\section*{Initial slope of the Si--Si screening function}

\textbf{Problem.} A neutral Si projectile of energy $E_0=1000$ keV meets a neutral Si atom at rest head-on. Both have atomic number $Z=14$ and equal mass, so the united atom is Ni, with $2Z=28$. I model total electronic energies by
\begin{equation}
E(Z)=-C\,E_h Z^{7/3},
\end{equation}
with an assumed $C=0.77$ and the Hartree energy $E_h=27.2$ eV. Find $\phi'(0^+)$ and the distance of closest approach, using the first two terms of the pair potential at small $r$.

\textbf{Conventions.} I take point nuclei, nonrelativistic electrons and adiabatic motion in the electronic ground state. With $\kappa=e^2/(4\pi\varepsilon_0)=14.4$ eV\,\AA,
\begin{equation}
V(r)=\frac{\kappa Z^2}{r}+E_{\rm el}(r)-2E_{\rm Si},\qquad \phi(r)=\frac{rV(r)}{\kappa Z^2}.
\end{equation}

\textbf{Solution.} First I need $E_{\rm el}(r)\to E_{\rm Ni}$. I fix one nucleus at the origin and move the other from $\mathbf r$ to the origin. For each electron the triangle inequality gives
\begin{equation}
\left|\frac1{|\mathbf x-\mathbf r|}-\frac1{|\mathbf x|}\right|\le\frac{r}{|\mathbf x|\,|\mathbf x-\mathbf r|}.
\end{equation}
Hardy's inequality, $\int|\psi|^2/|\mathbf x-\mathbf a|^2\le4\int|\nabla\psi|^2$, and Cauchy--Schwarz then bound the change of the energy expectation by $8Z(r/a_0)T$, where $T$ is the kinetic energy and $a_0$ the Bohr radius.

The same two inequalities bound the attraction of $N=2Z$ electrons by $\sqrt{8N^3E_hT}$. The electron repulsion is nonnegative and the ground-state energy is at most zero, so $T\le8N^3E_h$ at every $r$. Using each ground state as a trial state for the other Hamiltonian, I get
\begin{equation}
|E_{\rm el}(r)-E_{\rm Ni}|\le 64\,ZN^3E_h\,\frac{r}{a_0}.
\end{equation}
With $\Delta=E_{\rm Ni}-2E_{\rm Si}$, therefore,
\begin{equation}
V=\frac{\kappa Z^2}{r}+\Delta+O(r),\qquad
\phi=1+\frac{\Delta}{\kappa Z^2}\,r+O(r^2),
\end{equation}
and hence $\phi'(0^+)=\Delta/(\kappa Z^2)$.

The model energies are $E_{\rm Si}=-9.90$ keV and $E_{\rm Ni}=-49.9$ keV, so
\begin{equation}
\Delta=-C(2^{7/3}-2)E_hZ^{7/3}=-30.1\ \text{keV}.
\end{equation}
This is negative because $2^{7/3}>2$. With $\kappa Z^2=2.82$ keV\,\AA\ and $E_h=\kappa/a_0$,
\begin{equation}
\phi'(0^+)=\frac{\Delta}{\kappa Z^2}
=-\frac{C(2^{7/3}-2)Z^{1/3}}{a_0}
=-10.7\ \text{\AA}^{-1}.
\end{equation}

For the collision, equal masses leave $E_{\rm cm}=E_0/2=500$ keV for the relative motion. At the head-on turning point $V(r_{\min})=E_{\rm cm}$. Keeping the two terms, I find
\begin{equation}
r_{\min}=\frac{\kappa Z^2}{E_{\rm cm}-\Delta}
=\frac{2.82\ \text{keV\,\AA}}{(500+30.1)\ \text{keV}}
=0.00532\ \text{\AA}.
\end{equation}
The bare Coulomb term alone gives $\kappa Z^2/E_{\rm cm}=0.00564$ \AA. The negative $\Delta$ lets the nuclei approach more closely, by 5.68\,\% of the Coulomb distance.

The turning-point condition $V(r_{\min})=E_{\rm cm}$ is drawn here for the two-term potential and for the bare Coulomb term, with $Z=14$, $C=0.77$ and $E_0=1000$ keV held fixed. The constant $\Delta$ lowers the Coulomb curve by 30.1 keV at every $r$, so the two-term curve crosses $E_{\rm cm}$ at the smaller distance.

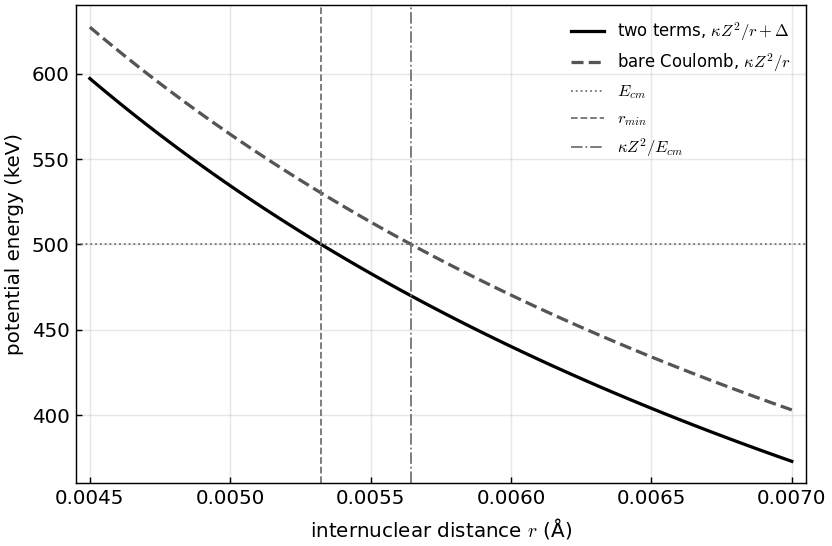

\textbf{Answer.} $\phi'(0^+)=-10.7$ \AA$^{-1}$ and $r_{\min}=0.00532$ \AA. Both values belong to the model energy law with the assumed $C$.